# Ground-state combination differences

Two absorption lines that end on the same upper level differ in wavenumber by the spacing of their lower levels. For a band that starts from the vibrational ground state, this spacing is called a ground-state combination difference.

## Statement

**Conventions.** Energies are written as term values $E/hc$, in cm⁻¹. Double primes mark the lower state. $P(J'')$, $Q(J'')$ and $R(J'')$ are the wavenumbers of lines from a level $J''$ to levels with angular momentum $J''-1$, $J''$ and $J''+1$. An unprimed $J$ belongs to the upper level. In a symmetric top, $k$ is the signed projection of the angular momentum on the figure axis, $K=|k|$, and $A_0$ is the ground-state rotational constant for that axis. The signed vibrational angular momentum quantum number $l$ is zero in the ground state.

**Premises.**

1. The molecule is isolated, free of external fields and in a nondegenerate singlet electronic state. Nuclear-spin interactions are omitted. The Hamiltonian is invariant under rotation and inversion.
2. The lines are electric-dipole transitions, and each wavenumber is the difference of two term values.
3. The ground-state term values of a linear molecule, in a $\Sigma^+$ state, are

$$F(J'')=B''J''(J''+1)-D''J''^2(J''+1)^2, \tag{1}$$

and those of a symmetric top are

$$\begin{aligned}F(J'',K)={}&B_0J''(J''+1)+(A_0-B_0)K^2-D_JJ''^2(J''+1)^2\\&-D_{JK}J''(J''+1)K^2-D_KK^4 .\end{aligned} \tag{2}$$

4. For Result 3, the molecule-fixed spherical components $\mu_q$ of the dipole moment ($q=0,\pm1$) depend on the vibrational coordinates alone. Their matrix elements $\langle v,l|\mu_q|0\rangle$ between the ground state and a vibrational state $v$ vanish unless $q=l$, which also fixes the sign convention of $l$. Couplings among upper basis states vanish unless these states have equal $|k-l|$.

**Result 1 (linear molecule).** Under premises 1–3, two lines that share an upper level with $J\ge1$ satisfy

$$\Delta_2F(J)\equiv R(J-1)-P(J+1)=(4B''-6D'')\left(J+\tfrac12\right)-8D''\left(J+\tfrac12\right)^3, \tag{3}$$

whatever perturbs that upper level.

**Result 2 (symmetric top).** Under premises 1–3, two lines that share an upper level and start from the same $K\le J-1$ satisfy

$$\Delta_2F(J,K)=\left[4\left(B_0-D_{JK}K^2\right)-6D_J\right]\left(J+\tfrac12\right)-8D_J\left(J+\tfrac12\right)^3 . \tag{4}$$

**Result 3 (axial constants).** Under premises 1–4 the selection rule is $\Delta(k-l)=0$, and all lines from the ground state to a given upper level start from the same $K$. Their differences contain neither $A_0$ nor $D_K$.

## Proof

### Step 1. The upper level keeps its angular momentum and parity

By premise 1 the Hamiltonian commutes with the squared total angular momentum and with the inversion. Its matrix therefore separates into blocks of given $J$ and parity. Anharmonic, Coriolis and $l$-type couplings are parts of this Hamiltonian, so they act within a block. An upper eigenstate is a mixture

$$|n,J\rangle=\sum_i c_{ni}(J)\,|i,J\rangle$$

of basis states $i$ with the same $J$ and parity. It has one term value $T_n(J)$. No formula for the dependence of $T_n$ on $J$ is assumed.

The dipole moment is a vector operator of odd parity. By the Wigner–Eckart theorem it connects this eigenstate with lower levels $J''=J-1$, $J$ or $J+1$, and these must have the opposite parity.

### Step 2. The upper term value cancels

A ground-state level of the linear molecule has parity $(-1)^{J''}$. The levels $J-1$ and $J+1$ thus have the same parity, and both can combine with an upper level of parity $(-1)^J$, called an $e$ level. By premise 2,

$$R(J-1)=T_n(J)-F(J-1),\qquad P(J+1)=T_n(J)-F(J+1). \tag{5}$$

Subtraction gives

$$R(J-1)-P(J+1)=F(J+1)-F(J-1). \tag{6}$$

A perturbation that displaces $T_n(J)$ displaces both lines equally and leaves (6) unchanged. The right side does not contain $n$, so every band from the ground state gives the same difference at a given $J$.

Suppose that a single basis state $a$ carries the transition moment from the ground state. Both transition amplitudes are then multiplied by $c_{na}^*$, and both line strengths by $|c_{na}|^2$. Each eigenstate with a share of $a$ contributes its own pair of lines, and each pair obeys (6).

The line $Q(J)$ starts from parity $(-1)^J$ and ends on a level of parity $-(-1)^J$, called an $f$ level. Hence

$$R(J-1)-Q(J)=F(J)-F(J-1)+T_e(J)-T_f(J).$$

In a linear molecule this difference retains the upper-state $e$–$f$ splitting, because the two lines do not share a level.

### Step 3. Evaluation for the linear molecule

Put $x=J+\tfrac12$, so that $J(J+1)=x^2-\tfrac14$. The values of $J''(J''+1)$ at $J''=J\pm1$ are

$$u_\pm=(x\pm1)^2-\tfrac14=x^2+\tfrac34\pm2x .$$

Their difference, their sum and the difference of their squares are

$$u_+-u_-=4x,\qquad u_++u_-=2x^2+\tfrac32,\qquad u_+^2-u_-^2=8x^3+6x .$$

Inserting (1) into (6) gives

$$\Delta_2F=B''(u_+-u_-)-D''(u_+^2-u_-^2)=(4B''-6D'')x-8D''x^3,$$

which is (3).

To extract the constants, divide by $4x$:

$$y\equiv\frac{\Delta_2F}{4x}=B''-\tfrac32D''-2D''x^2 . \tag{7}$$

This is a straight line in $x^2$. Two points $(x_1,y_1)$ and $(x_2,y_2)$ at different $J$ give

$$D''=\frac{y_1-y_2}{2(x_2^2-x_1^2)},\qquad B''=y_1+D''\left(2x_1^2+\tfrac32\right). \tag{8}$$

### Step 4. Evaluation for the symmetric top

With $u=J''(J''+1)$, equation (2) can be regrouped as

$$F(J'',K)=B_Ku-D_Ju^2+g(K),$$

$$B_K=B_0-D_{JK}K^2,\qquad g(K)=(A_0-B_0)K^2-D_KK^4 .$$

The subtraction in Step 2 applies to any two lines with a common upper level. If they start from the same $K$, the term $g(K)$ cancels together with $T_n(J)$. What remains has the form (1), with $B_K$ in place of $B''$ and $D_J$ in place of $D''$. Step 3 then gives (4).

If a $Q$ line shares the upper level, the same method applies. Between $J''=J-1$ and $J''=J$, $u$ increases by $2J$ and $u^2$ by $4J^3$, so

$$R(J-1)-Q(J)=2B_KJ-4D_JJ^3 .$$

For each $K$, the straight line (7) has slope $-2D_J$ and intercept $B_0-\tfrac32D_J-D_{JK}K^2$. Lines for two values of $K$ therefore determine $B_0$, $D_J$ and $D_{JK}$.

### Step 5. The selection rule removes the axial constants

Let $\chi$ be the Euler angle of rotation about the figure axis. A symmetric-top wavefunction depends on it through $e^{ik\chi}$. The space-fixed dipole component is

$$\mu_Z=\sum_q \mathcal D^{1*}_{0q}\,\mu_q ,$$

where the rotation matrix element $\mathcal D^{1*}_{0q}$ depends on $\chi$ through $e^{iq\chi}$. The $q$ term of the transition moment from a ground level $k''$ to an upper basis state $(v,l,k)$ therefore contains the factor

$$\langle v,l|\mu_q|0\rangle\int_0^{2\pi}e^{i(k''+q-k)\chi}\,d\chi .$$

The integral vanishes unless $k=k''+q$. By premise 4 the vibrational factor vanishes unless $q=l$. Together they require $k-l=k''$, which is $\Delta(k-l)=0$ because $l''=0$.

By premise 4, the upper-state Hamiltonian also separates into blocks of given $G=|k-l|$. Each upper eigenstate belongs to one block, and every line that reaches it from the ground state starts from $K=G$. The constants $A_0$ and $D_K$ occur in $g(K)$ and nowhere else in (2), and $g(K)$ cancels between any two such lines. This proves Result 3.

Combining lines with different upper levels does not recover these constants while the upper term values are left free. Replace $A_0$ by $A_0+\alpha$ and $D_K$ by $D_K+\beta$, and add $\alpha G^2-\beta G^4$ to the upper-state Hamiltonian. The addition is constant within each block, so it shifts every eigenvalue there by that amount. The lower levels with $K=G$ shift equally. All line wavenumbers are unchanged for arbitrary $\alpha$ and $\beta$.

If premise 4 is dropped and a coupling mixes two values of $G$, one upper level can be reached from two values $K_1$ and $K_2$. For equal $J''$ the two wavenumbers differ by

$$\tilde\nu(K_1)-\tilde\nu(K_2)=\left[A_0-B_0-D_{JK}J''(J''+1)\right](K_2^2-K_1^2)-D_K(K_2^4-K_1^4).$$

This difference contains both axial constants. Equation (4), which did not use premise 4, still holds for pairs of equal $K$.

## Numerical illustration: a perturbed band of a model N₂O molecule

Model N₂O as a linear molecule with a $\Sigma^+$ ground state. All parameters below are assumed, and the results are those of the model.

The ground state has $B''$ = 0.42 cm⁻¹ and $D''$ = 2 × 10⁻⁷ cm⁻¹. Two upper $\Sigma^+$ states $i=a,b$ have the uncoupled term values

$$T_i(J)=\tilde\nu_i+B_iJ(J+1)-D''J^2(J+1)^2 .$$

State $a$ carries the transition moment and has $\tilde\nu_a$ = 2220 cm⁻¹ and $B_a$ = 0.416 cm⁻¹. State $b$ carries none and has $\tilde\nu_b$ = 2219 cm⁻¹ and $B_b$ = 0.418 cm⁻¹. They are coupled by a $J$-independent matrix element $W$ = 0.02 cm⁻¹.

With $\delta=T_a-T_b$, the secular equation $(T_a-T)(T_b-T)=W^2$ has the roots

$$T_\pm=\tfrac12(T_a+T_b)\pm\tfrac12S,\qquad S=\sqrt{\delta^2+4W^2}.$$

The eigenvectors are proportional to $(W,\;T_\pm-T_a)$, so the weights of state $a$ are

$$w_\pm=\frac{W^2}{W^2+(T_\pm-T_a)^2}=\tfrac12\left(1\pm\frac{\delta}{S}\right).$$

The detuning $\delta$ changes sign between $J=21$ and $J=22$. The table lists the stronger pair of lines at each $J$, calculated from (5), and both pairs at $J=22$. The last five columns are in cm⁻¹, and differences are formed before rounding.

| $J$ | Level | $w_\pm$ | $T_\pm-T_a$ | $R(J-1)$ | $P(J+1)$ | $R-P$ | Eq. (3) |
|---|---|---|---|---|---|---|---|
| 10 | $+$ | 0.9993 | 0.00051 | 2227.95971 | 2210.32158 | 17.63814 | 17.63814 |
| 21 | $+$ | 0.9425 | 0.00494 | 2235.78953 | 2199.68546 | 36.10407 | 36.10407 |
| 22 | $+$ | 0.3563 | 0.02688 | 2236.47436 | 2198.69261 | 37.78175 | 37.78175 |
| 22 | $-$ | 0.6437 | -0.01488 | 2236.43260 | 2198.65085 | 37.78175 | 37.78175 |
| 23 | $-$ | 0.9667 | -0.00371 | 2237.09855 | 2197.63935 | 39.45921 | 39.45921 |
| 40 | $-$ | 0.9999 | -0.00018 | 2246.98862 | 2179.05496 | 67.93366 | 67.93366 |

At $J=22$ the two levels are displaced in opposite directions and share the line strength, yet both pairs give the same difference. Pairing the $R$ line of the $+$ level with the $P$ line of the $-$ level would exceed (3) by $S$ = 0.04176 cm⁻¹, so (3) also tests the assignment of a pair to a common level.

The cancellation of the upper term value in Step 2 is followed through the crossing in the plot, with $W$ = 0.02 cm⁻¹ and $J$ treated as continuous. Both lines of a pair are displaced by $T_\pm-T_a$, which varies strongly with $J$, yet their difference does not depart from (3). The wrong pair $R_+-P_-$, with one line to each level, exceeds (3) by $S$, which never falls below $2W$ = 0.04 cm⁻¹.

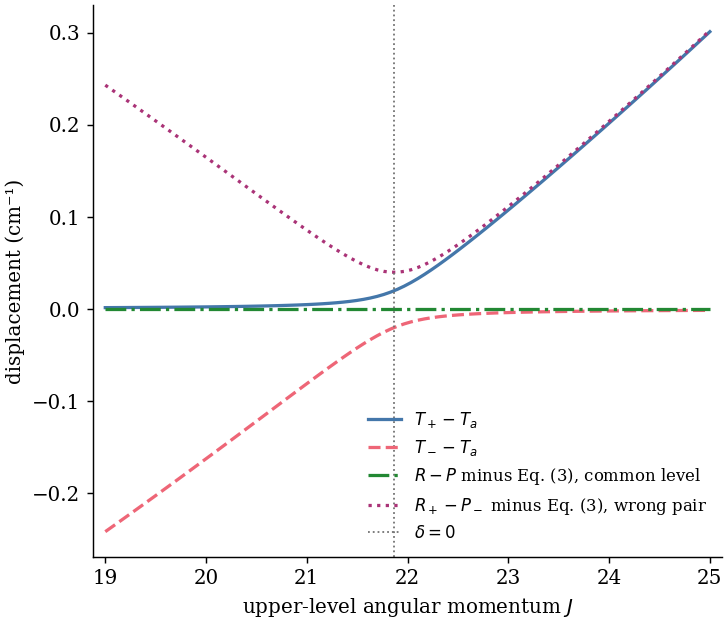

The stronger pairs at $J=22$ and $J=40$ give $y_1$ = 0.4197972 cm⁻¹ and $y_2$ = 0.4193436 cm⁻¹. Equation (8) then returns $B''$ = 0.420000 cm⁻¹ and $D''$ = 2.00 × 10⁻⁷ cm⁻¹. These are the ground-state constants of the model, recovered although the upper level of the first pair contains 35.6 % of the perturbing state.